# Appendix A. Antiferromagnetic spin waves and zero-point spin reduction

## A.1 Model and statement of the result

Spins of length $S$ occupy the $N$ sites of a $d$-dimensional hypercubic lattice with coordination number $z=2d$. The boundaries are periodic, with an even number of sites along each axis, so that each bond joins a sublattice A ($\eta_i=+1$) to a sublattice B ($\eta_i=-1$). Lengths are measured in lattice constants. The spin operators are dimensionless, with $[S^+,S^-]=2S^z$ and $[S^z,S^\pm]=\pm S^\pm$. The Hamiltonian is

$$H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-\lambda E_J\sum_i\eta_iS_i^z,\qquad E_J=zJS,\tag{A1}$$

with $J>0$ and each bond counted once. The staggered field $\lambda>0$ selects the axis and the sign of the Néel order. The limit $N\to\infty$ is taken first and $\lambda\to0$ afterwards.

Angular brackets around an operator denote its ground-state expectation value. For $\lambda>0$ the ground state is taken to be nondegenerate, so that it shares the symmetries of $H$. It has a definite total $S^z$, it is real in the $S_i^z$ basis, and all bonds are equivalent in it. The two sublattices are related by a one-site translation combined with a spin flip. The deviation from the Néel state and the zero-point spin reduction are defined by

$$n_i=S-\eta_iS_i^z,\qquad \Delta S=\langle n_i\rangle ,\tag{A2}$$

and the ordered spin per site is $m=S-\Delta S$. Both derivations expand in $1/S$, with $n_i$ counted as of order $S^0$.

With $\boldsymbol\delta$ running over the $z$ nearest-neighbour vectors, put

$$\gamma_k=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}=\frac1d\sum_{l=1}^d\cos k_l,\qquad \mu=1+\lambda,\qquad \varepsilon_k=\sqrt{\mu^2-\gamma_k^2}.\tag{A3}$$

An overbar denotes the average $N^{-1}\sum_k$ over the $N$ wave vectors of the full Brillouin zone. A primed sum runs over the $N/2$ wave vectors of the magnetic zone. A shift by $(\pi,\dots,\pi)$ reverses the sign of $\gamma_k$, so for an even function of $\gamma_k$ the overbar equals $(2/N)\sum_k'$. Three averages will be needed:

$$\nu=\frac12\left(\overline{\mu/\varepsilon_k}-1\right),\qquad \xi=-\frac12\,\overline{\gamma_k^2/\varepsilon_k},\qquad C=1-\overline{\sqrt{1-\gamma_k^2}}.\tag{A4}$$

For $d\ge2$ all three have finite limits as $\lambda\to0$ (Section A.4). In that limit $\mu-\gamma_k^2\to\varepsilon_k^2$, and therefore

$$\nu+\xi=-\frac C2 .\tag{A5}$$

The result to be derived is that, for $\lambda\to0$, there are two degenerate spin-wave branches in the magnetic zone, with

$$\hbar\omega_k=zJS\sqrt{1-\gamma_k^2}\,\left(1+\frac{C}{2S}\right)\tag{A6}$$

through relative order $1/S$, and that to order $S^0$ the spin reduction is

$$\Delta S=\frac1{2N}\sum_k\left[\frac1{\sqrt{1-\gamma_k^2}}-1\right].\tag{A7}$$

By the order of limits, the sum in (A7) stands for a zone integral.

## A.2 First derivation: Holstein–Primakoff bosons

### Mapping and expansion

Assign a boson $a_i$ to each site of A and a boson $b_j$ to each site of B, with $n_i=a_i^\dagger a_i$ and $n_j=b_j^\dagger b_j$. The Holstein–Primakoff mapping is

$$S_i^z=S-n_i,\qquad S_i^+=\sqrt{2S-n_i}\;a_i,\qquad S_j^z=-S+n_j,\qquad S_j^-=\sqrt{2S-n_j}\;b_j,\tag{A8}$$

and $S_i^-$ and $S_j^+$ are the Hermitian conjugates. On A it gives $S^+|n\rangle=\sqrt{n(2S+1-n)}\,|n-1\rangle$. The commutator $[S^+,S^-]$ then has the eigenvalue

$$(n+1)(2S-n)-n(2S+1-n)=2(S-n),$$

which is that of $2S^z$. The states $0\le n\le2S$ thus carry the spin-$S$ representation. The operators on B follow from those on A by a rotation through $\pi$ about the $x$ axis.

Insert (A8) into $\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\tfrac12(S_i^+S_j^-+S_i^-S_j^+)$ and use $\sqrt{2S-n}=\sqrt{2S}\,(1-n/4S+\dots)$. Each bond becomes

$$\mathbf S_i\cdot\mathbf S_j=-S^2+S\,Q_{ij}+V_{ij}+O(1/S),\tag{A9}$$

with the quadratic and quartic operators

$$Q_{ij}=n_i+n_j+a_ib_j+a_i^\dagger b_j^\dagger,$$

$$V_{ij}=-n_in_j-\tfrac14\left[(n_i+n_j)\,a_ib_j+a_i^\dagger b_j^\dagger\,(n_i+n_j)\right].\tag{A10}$$

### The quadratic Hamiltonian

Introduce Fourier modes with opposite signs in the exponents,

$$a_i=\sqrt{\frac2N}\,{\sum_k}'e^{i\mathbf k\cdot\mathbf r_i}a_k,\qquad b_j=\sqrt{\frac2N}\,{\sum_k}'e^{-i\mathbf k\cdot\mathbf r_j}b_k .$$

Each site belongs to $z$ bonds, and the sum over neighbours in the pair terms produces $z\gamma_k$. The field adds $\lambda E_J$ for each boson. Apart from a constant, the part of $H$ of order $S$ is

$$H_2=E_J{\sum_k}'\left[\mu\,(a_k^\dagger a_k+b_k^\dagger b_k)+\gamma_k\,(a_kb_k+a_k^\dagger b_k^\dagger)\right].\tag{A11}$$

The Bogoliubov transformation

$$a_k=\alpha_k\cosh\theta_k-\beta_k^\dagger\sinh\theta_k,\qquad b_k=\beta_k\cosh\theta_k-\alpha_k^\dagger\sinh\theta_k\tag{A12}$$

preserves the boson commutators because $\cosh^2\theta_k-\sinh^2\theta_k=1$. With the index $k$ suppressed, it gives

$$a^\dagger a+b^\dagger b=(\alpha^\dagger\alpha+\beta^\dagger\beta+1)\cosh2\theta-(\alpha\beta+\alpha^\dagger\beta^\dagger)\sinh2\theta-1,$$

$$ab+a^\dagger b^\dagger=(\alpha\beta+\alpha^\dagger\beta^\dagger)\cosh2\theta-(\alpha^\dagger\alpha+\beta^\dagger\beta+1)\sinh2\theta .$$

The pair terms in (A11) cancel if $\gamma_k\cosh2\theta_k=\mu\sinh2\theta_k$. Since $|\gamma_k|<\mu$, this has the solution

$$\cosh2\theta_k=\frac{\mu}{\varepsilon_k},\qquad \sinh2\theta_k=\frac{\gamma_k}{\varepsilon_k}.\tag{A13}$$

The coefficient of the number operators is then $(\mu^2-\gamma_k^2)/\varepsilon_k=\varepsilon_k$, so that

$$H_2=E_J{\sum_k}'\left[\varepsilon_k\,(\alpha_k^\dagger\alpha_k+\beta_k^\dagger\beta_k+1)-\mu\right].\tag{A14}$$

Both kinds of magnon have the energy $E_J\varepsilon_k$, which for $\lambda\to0$ is the leading term of (A6). The total spin component is $\sum_k'(\beta_k^\dagger\beta_k-\alpha_k^\dagger\alpha_k)$. An $\alpha$ magnon therefore lowers it by one unit and a $\beta$ magnon raises it by one unit.

### Occupation of the vacuum

The ground state of (A14) is the vacuum of the $\alpha_k$ and $\beta_k$. In it, (A12) and (A13) give

$$\langle a_k^\dagger a_k\rangle=\langle b_k^\dagger b_k\rangle=\sinh^2\theta_k=\frac12\left(\frac\mu{\varepsilon_k}-1\right),\qquad \langle a_kb_k\rangle=-\frac{\gamma_k}{2\varepsilon_k}.$$

On returning to the lattice, the phase factor of a bond may be replaced by its average $\gamma_k$, because all bonds are equivalent. Hence

$$\langle n_i\rangle=\langle n_j\rangle=\nu,\qquad \langle a_ib_j\rangle=\langle a_i^\dagger b_j^\dagger\rangle=\xi .\tag{A15}$$

The first of these equations is $\Delta S=\nu$, which becomes (A7) for $\lambda\to0$.

### The next order

Let $d\ge2$ and $\lambda\to0$. The perturbation $J\sum V_{ij}$ is of order $S^0$, and $H_2$ is of order $S$. Its first-order effect on an excitation energy is thus of relative order $1/S$. Its second-order effect, like the first-order effect of the terms omitted from (A9), is of relative order $1/S^2$.

Wick's theorem splits $V_{ij}$ into a constant, a quadratic part with one contraction, and a quartic part that is normal ordered in $\alpha$ and $\beta$. The constant cancels from excitation energies. The normal-ordered quartic part has zero expectation value in the vacuum and in each one-magnon state. Wave vector and total $S^z$ distinguish the one-magnon states, so the perturbation does not mix them with each other.

The contractions $\langle a_ia_i\rangle$, $\langle b_jb_j\rangle$ and $\langle a_i^\dagger b_j\rangle$ vanish, because these operators change the total $S^z$. The remaining ones are given by (A15). Up to constants, the quadratic parts are

$$n_in_j\to\nu\,(n_i+n_j)+\xi\,(a_ib_j+a_i^\dagger b_j^\dagger),$$

$$n_ia_ib_j\to2\nu\,a_ib_j+2\xi\,n_i,\qquad n_ja_ib_j\to2\nu\,a_ib_j+2\xi\,n_j,$$

together with the conjugates of the last two. The factors of 2 count the two identical annihilation operators that can enter a contraction. Collecting the terms in (A10) gives

$$V_{ij}\to-(\nu+\xi)\,Q_{ij}=\frac C2\,Q_{ij},\tag{A16}$$

where (A5) has been used. The correction is proportional to the quadratic bond operator itself. It replaces $S$ by $S+C/2$ in front of $Q_{ij}$ in (A9) and leaves the angles $\theta_k$ unchanged. Each magnon energy is multiplied by $1+C/2S$, which completes the derivation of (A6).

## A.3 Second derivation: spin equations of motion and spectral weights

This route works with the spin operators themselves. The frequencies are the poles of a response function, and the spin reduction follows from its residues and the fixed length of each spin.

### Response functions

For operators $X$ and $Y$ with zero ground-state expectation value, and for a complex energy $w$, define

$$\langle\!\langle X;Y\rangle\!\rangle=\sum_s\left[\frac{\langle0|X|s\rangle\langle s|Y|0\rangle}{w-E_s}-\frac{\langle0|Y|s\rangle\langle s|X|0\rangle}{w+E_s}\right],\tag{A17}$$

where $s$ labels the excited states and $E_s>0$ their excitation energies. By completeness, $\langle XY\rangle$ is the sum of the residues at positive $w$, and $\langle YX\rangle$ is minus the sum of the residues at negative $w$. These two rules are the fluctuation–dissipation theorem at zero temperature. Multiplying (A17) by $w$ and using $w/(w\mp E_s)=1\pm E_s/(w\mp E_s)$ gives two equations of motion,

$$w\langle\!\langle X;Y\rangle\!\rangle=\langle[X,Y]\rangle+\langle\!\langle[X,H];Y\rangle\!\rangle=\langle[X,Y]\rangle+\langle\!\langle X;[H,Y]\rangle\!\rangle .\tag{A18}$$

### Linearised precession

The spin commutators give

$$[S_i^+,H]=J\sum_jT_{ij}+\lambda E_J\eta_iS_i^+,\qquad T_{ij}=S_i^zS_j^+-S_i^+S_j^z,\tag{A19}$$

where $j$ runs over the neighbours of $i$. Since $\eta_j=-\eta_i$, the definition (A2) turns the torque term into

$$T_{ij}=\eta_i\left[(S-n_i)\,S_j^++(S-n_j)\,S_i^+\right].\tag{A20}$$

Define the sublattice amplitudes

$$A_k=\sqrt{\frac2N}\sum_{i\in\mathrm A}e^{-i\mathbf k\cdot\mathbf r_i}S_i^+,\qquad B_k=\sqrt{\frac2N}\sum_{j\in\mathrm B}e^{-i\mathbf k\cdot\mathbf r_j}S_j^+ .$$

Collect them in a column $\Phi=(A_k,B_k)^{\mathsf T}$, with the row $\Phi^\dagger=(A_k^\dagger,B_k^\dagger)$. The matrix of their commutators has the expectation value

$$\langle[\Phi,\Phi^\dagger]\rangle=2m\,\sigma,\qquad \sigma=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.\tag{A21}$$

At leading order, $n_i$ and $n_j$ are dropped beside $S$ in (A20), and $m$ is replaced by $S$. The equations of motion then close:

$$[\Phi,H]=E_JL\,\Phi,\qquad L=\begin{pmatrix}\mu&\gamma_k\\-\gamma_k&-\mu\end{pmatrix}.\tag{A22}$$

The matrix $L$ is traceless and its square is $\varepsilon_k^2$ times the unit matrix, so its eigenvalues are $\pm\varepsilon_k$. The first form of (A18) gives, for the matrix $G=\langle\!\langle\Phi;\Phi^\dagger\rangle\!\rangle$,

$$G=2S\,(w-E_JL)^{-1}\sigma=2S\,\frac{(w+E_JL)\,\sigma}{w^2-E_J^2\varepsilon_k^2}.\tag{A23}$$

By (A17), the pole at $w=E_J\varepsilon_k$ belongs to a state reached by lowering the total $S^z$, and the pole at $w=-E_J\varepsilon_k$ to a state reached by raising it. There are thus two branches with the same energy $E_J\varepsilon_k$, which for $\lambda\to0$ is the leading term of (A6).

### Spin reduction from the spin length

The residues of (A23) at $w=\pm E_J\varepsilon_k$ are

$$S\left(\sigma\pm\frac{L\sigma}{\varepsilon_k}\right),\qquad L\sigma=\begin{pmatrix}\mu&-\gamma_k\\-\gamma_k&\mu\end{pmatrix}.$$

The negative pole yields $\langle A_k^\dagger A_k\rangle$, and the positive pole yields $\langle B_kB_k^\dagger\rangle$ and $\langle A_kB_k^\dagger\rangle$:

$$\langle A_k^\dagger A_k\rangle=\langle B_kB_k^\dagger\rangle=S\left(\frac\mu{\varepsilon_k}-1\right),\qquad \langle A_kB_k^\dagger\rangle=-S\,\frac{\gamma_k}{\varepsilon_k}.$$

Averaging over the magnetic zone and over the equivalent bonds gives, for neighbours $i$ in A and $j$ in B,

$$\langle S_i^-S_i^+\rangle=\langle S_j^+S_j^-\rangle=2S\nu,\qquad \langle S_i^+S_j^-\rangle=2S\xi .\tag{A24}$$

The constraint $\mathbf S_i^2=S(S+1)$ ties these transverse fluctuations to the longitudinal component. On A it reads

$$S_i^-S_i^+=S(S+1)-S_i^z(S_i^z+1)=2S\,n_i-n_i(n_i-1),\tag{A25}$$

and on B the same expression in $n_j$ equals $S_j^+S_j^-$. The last term of (A25) is of order $S^0$. Comparing the terms of order $S$ in (A24) and (A25) gives $\Delta S=\nu$, which becomes (A7) for $\lambda\to0$.

### The next order from a sum rule

Let $d\ge2$ and $\lambda\to0$, and return to the full equation (A19). The commutators of the torque term with the lowering operators are

$$[T_{ij},S_i^-]=-2S_i^zS_j^z-S_i^-S_j^+,\qquad [T_{ij},S_j^-]=2S_i^zS_j^z+S_i^+S_j^- .$$

The ground state is real, so $\langle S_i^-S_j^+\rangle=\langle S_i^+S_j^-\rangle$. The two expectation values are therefore $2g$ and $-2g$, where

$$g=-\left\langle S_i^zS_j^z+\tfrac12S_i^+S_j^-\right\rangle .\tag{A26}$$

Summing over neighbours gives a sum rule in which no expansion has been made:

$$\langle[[\Phi,H],\Phi^\dagger]\rangle=2zJg\begin{pmatrix}1&-\gamma_k\\-\gamma_k&1\end{pmatrix}=2zJg\,L\sigma .\tag{A27}$$

Here and below $L$ is taken at $\mu=1$. Split the equation of motion into a linear part and a remainder $R$:

$$[\Phi,H]=M\Phi+R,\qquad M=zJ\,\frac gm\,L .\tag{A28}$$

By (A21) and (A27), this choice of $M$ makes $\langle[R,\Phi^\dagger]\rangle$ vanish. The first form of (A18), applied to $G$, and the second form, applied to $\langle\!\langle R;\Phi^\dagger\rangle\!\rangle$, then give

$$(w-M)\,G=2m\sigma+\langle\!\langle R;\Phi^\dagger\rangle\!\rangle,\qquad \langle\!\langle R;\Phi^\dagger\rangle\!\rangle\,(w-M^\dagger)=\langle\!\langle R;R^\dagger\rangle\!\rangle .$$

Eliminating the mixed function leaves

$$G=2m\,(w-M)^{-1}\sigma+(w-M)^{-1}\langle\!\langle R;R^\dagger\rangle\!\rangle\,(w-M^\dagger)^{-1}.\tag{A29}$$

The leading-order correlations (A24) suffice to find $g/m$ to order $S^0$. With $-S_i^zS_j^z=(S-n_i)(S-n_j)$,

$$\frac gm=\frac{S^2-2S\nu-S\xi+O(1)}{S-\nu+O(1/S)}=S-\nu-\xi+O(1/S).\tag{A30}$$

It remains to count the powers of $S$ in (A29). By (A25), $S^\pm$ is of order $S^{1/2}$. The terms of order $JS^{3/2}$ in $[\Phi,H]$ and $M\Phi$ cancel, by (A20) and (A30), so $R$ is of order $JS^{1/2}$. Energies are of order $JS$, which makes $\langle\!\langle R;R^\dagger\rangle\!\rangle$ of order $J$. The first term of (A29) is then of order $1/J$ and the second of order $1/(JS^2)$.

A further relative shift of the poles by an amount of order $1/S$ would add a term of order $1/(JS)$ to $G$, and (A29) contains none. Through relative order $1/S$ the poles are therefore the eigenvalues of $M$:

$$\hbar\omega_k=zJ\,(S-\nu-\xi)\sqrt{1-\gamma_k^2}.\tag{A31}$$

With (A5), this is (A6).

## A.4 Evaluation of the zone averages

Write (A7) as $\Delta S=(W_d-1)/2$, where $W_d$ is the zone average of $(1-\gamma_k^2)^{-1/2}$. In terms of the modified Bessel functions $K_0$ and $I_0$, one has for $|\gamma|<1$

$$\frac1{\sqrt{1-\gamma^2}}=\frac2\pi\int_0^\infty K_0(t)\cosh(\gamma t)\,dt .$$

The zone average of $e^{\pm\gamma_kt}$ factorises over the axes and equals $I_0(t/d)^d$. The integrand is positive, so the integrations may be interchanged:

$$W_d=\frac2\pi\int_0^\infty K_0(t)\,I_0(t/d)^d\,dt .\tag{A32}$$

At large $t$ the integrand, including its prefactor, approaches $\sqrt{2/\pi}\,(d/2\pi)^{d/2}\,t^{-(d+1)/2}$. The integral thus converges for $d\ge2$ and diverges logarithmically for $d=1$. Since $\gamma_k^2\le1$, the convergence of $W_d$ implies that of $\xi$.

**Chain.** Let $\mathsf K(x)$ and $\mathsf E(x)$ be the complete elliptic integrals of parameter $x$, that is, the integrals of $(1-x\sin^2\phi)^{-1/2}$ and $(1-x\sin^2\phi)^{1/2}$ over $0\le\phi\le\pi/2$. With $\gamma_k=\cos k$ and $\lambda$ kept finite, (A4) gives

$$\Delta S=\frac1\pi\,\mathsf K(\mu^{-2})-\frac12\simeq\frac1{2\pi}\ln\frac8\lambda-\frac12\qquad(\lambda\to0),\tag{A33}$$

where $\mathsf K(x)\simeq\tfrac12\ln[16/(1-x)]$ near $x=1$ has been used.

**Square lattice.** The substitution $k_x=p+q$, $k_y=p-q$ gives $\gamma_k=\cos p\cos q$. It covers the zone uniformly when $p$ and $q$ each run over a period. Since $(1-\gamma^2)^{-1/2}$ is the average of $(1-\gamma\cos r)^{-1}$ over an angle $r$, $W_2$ reduces to Watson's integral,

$$W_2=\frac1{\pi^3}\int_0^\pi\!\!\int_0^\pi\!\!\int_0^\pi\frac{dp\,dq\,dr}{1-\cos p\cos q\cos r}=\frac{\Gamma(1/4)^4}{4\pi^3}.\tag{A34}$$

The same substitution, followed by the integration over $q$, gives

$$C=1-\frac4{\pi^2}\int_0^{\pi/2}\mathsf E(\cos^2p)\,dp .\tag{A35}$$

The constant in the factor $1+C/2S$ is therefore $C$ = 0.158 on the square lattice.

**Simple cubic lattice.** Numerical integration of (A32) with $d=3$ supplies the last row of the table.

| Lattice | $z$ | $W_d$ | $\Delta S$ |
|---|---|---|---|
| Chain | 2 | divergent | divergent |
| Square | 4 | 1.393 | 0.197 |
| Simple cubic | 6 | 1.157 | 0.078 |

**A spin-1 layer.** Consider a model square lattice with $S$ = 1, an assumed exchange constant $J$ = 10 meV and an assumed lattice constant $\ell$ = 0.4 nm. At the orders derived, its ordered spin is $m$ = 0.803 and its frequency factor is $1+C/2S$ = 1.079. Neither number depends on $J$ or $\ell$.

The magnon energy is largest where $\gamma_k=0$, on the boundary of the magnetic zone. The correction raises it from $4JS$ = 40.0 meV to 43.2 meV. Near $k=0$ one has $1-\gamma_k^2\simeq k^2/2$, so the dispersion is linear, with the velocity

$$c_s=\frac{2\sqrt2\,JS\ell}{\hbar}\left(1+\frac C{2S}\right).\tag{A36}$$

For the model this is 18.5 km/s, compared with 17.2 km/s at leading order.

## A.5 What each route assumes

### Shared premises

Both routes start from the isotropic nearest-neighbour Hamiltonian (A1) on a bipartite lattice at zero temperature. Both assume Néel order, with moments of $n_i$ that stay bounded as $S$ grows, and an expansion in powers of $1/S$ at fixed wave vector. The values for $S=1$ are those of this expansion truncated at the stated orders.

Both also need the stated order of limits. At finite $N$ the term $k=0$ contributes to $\nu$ an amount proportional to $\mu/(N\sqrt{\mu^2-1})$, which diverges as $\lambda\to0$.

The calculated $\Delta S$ tests the premise of bounded deviations. For $d\ge2$ it is finite and independent of $S$, so $\Delta S/S\to0$ at large $S$, as assumed. For the chain, (A33) exceeds any fixed $S$ once $\lambda$ is small enough. The premise then contradicts its own consequence, and neither derivation applies to the chain in zero field.

The spin reduction of the chain keeps rising as the staggered field is lowered, while that of the square lattice levels off at 0.197. The figure shows $\Delta S=\nu$ from (A4) against $\lambda$ for both lattices, together with the logarithmic form in (A33). The curves do not depend on $S$; for $S$ = 1 the reduction calculated for the chain reaches the full spin length at $\lambda\approx$ 6.5 × 10⁻⁴.

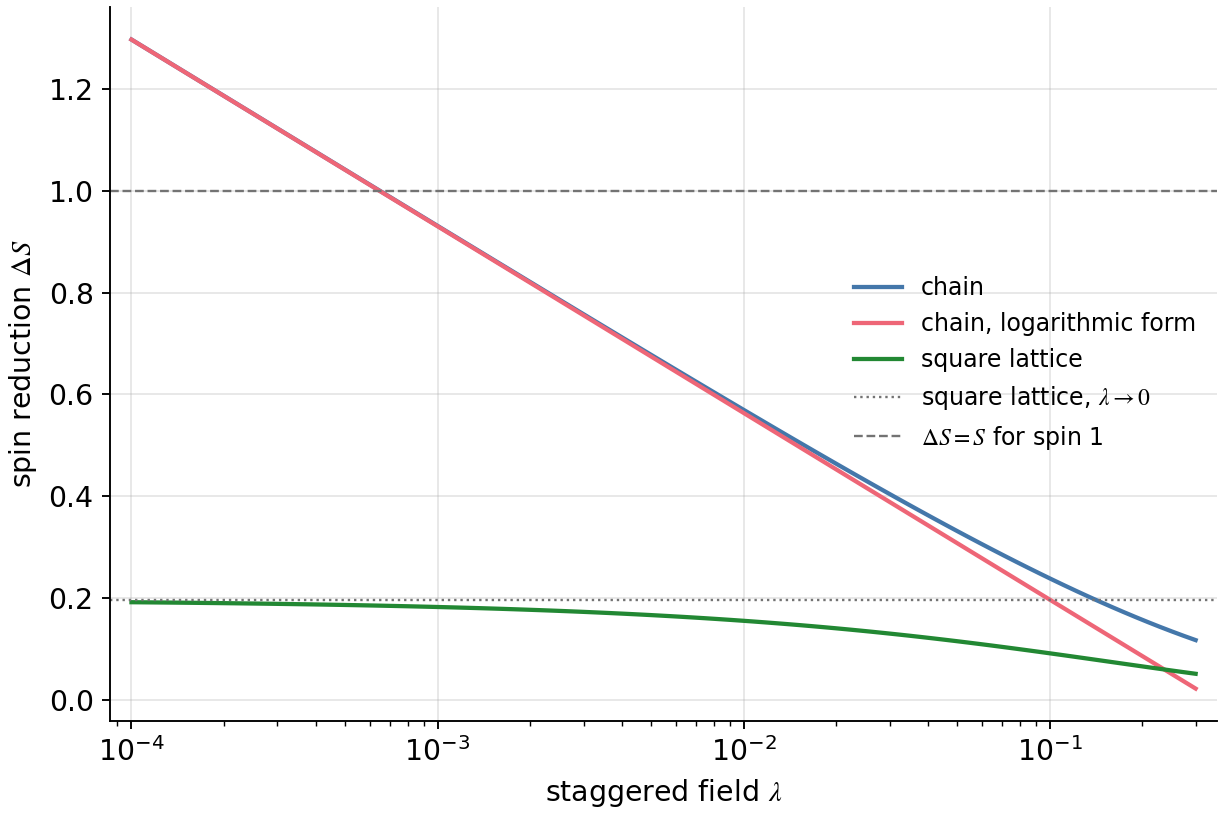

### The boson route

The mapping (A8) represents the spin algebra on the states $n\le2S$. The first derivation expands the square roots and then lets each occupation number run over all non-negative integers, as the transformation (A12) requires. It assumes that the added states leave the coefficients of the expansion unchanged.

Their weight in the Bogoliubov vacuum follows from Wick's theorem, which gives $\langle(a_i^\dagger)^pa_i^p\rangle=p!\,\nu^p$ for each positive integer $p$. These are the factorial moments of the geometric distribution $P(n)=\nu^n/(1+\nu)^{n+1}$. The probability that a given site lies outside the spin space is therefore

$$\sum_{n>2S}P(n)=\left(\frac{\nu}{1+\nu}\right)^{2S+1}.\tag{A37}$$

It falls faster than any power of $1/S$, and equals 0.0044 for the spin-1 square lattice.

For the factor $1+C/2S$, this route further assumes that the one-magnon states can be followed by perturbation theory in $V_{ij}$. The factorisation of the quartic terms needs no separate premise, since the unperturbed state is a boson vacuum and Wick's theorem holds in it.

### The equation-of-motion route

The second derivation stays within the $2S+1$ states of each spin. It uses neither an explicit ground-state wave function nor Wick's theorem. The relations (A21), (A25), (A27) and (A29) follow from the spin algebra and the symmetries of the ground state.

Its approximations are statements about orders of magnitude. Dropping $n_i$ from (A20) assumes that the product of a deviation and a transverse component is smaller by a factor $1/S$ than the terms kept. Extracting $\Delta S$ from (A25), and $g/m$ from (A26), assumes that $\langle n_i(n_i-1)\rangle$ and $\langle n_in_j\rangle$ are of order $S^0$. Identifying the poles with the eigenvalues of $M$ assumes that $\langle\!\langle R;R^\dagger\rangle\!\rangle$ keeps its counted order $J$ near the magnon energy. This last premise takes the place of the perturbation theory in $V_{ij}$ of the boson route. Under either set of premises the leading frequency is multiplied by the same factor, $1-(\nu+\xi)/S=1+C/2S$.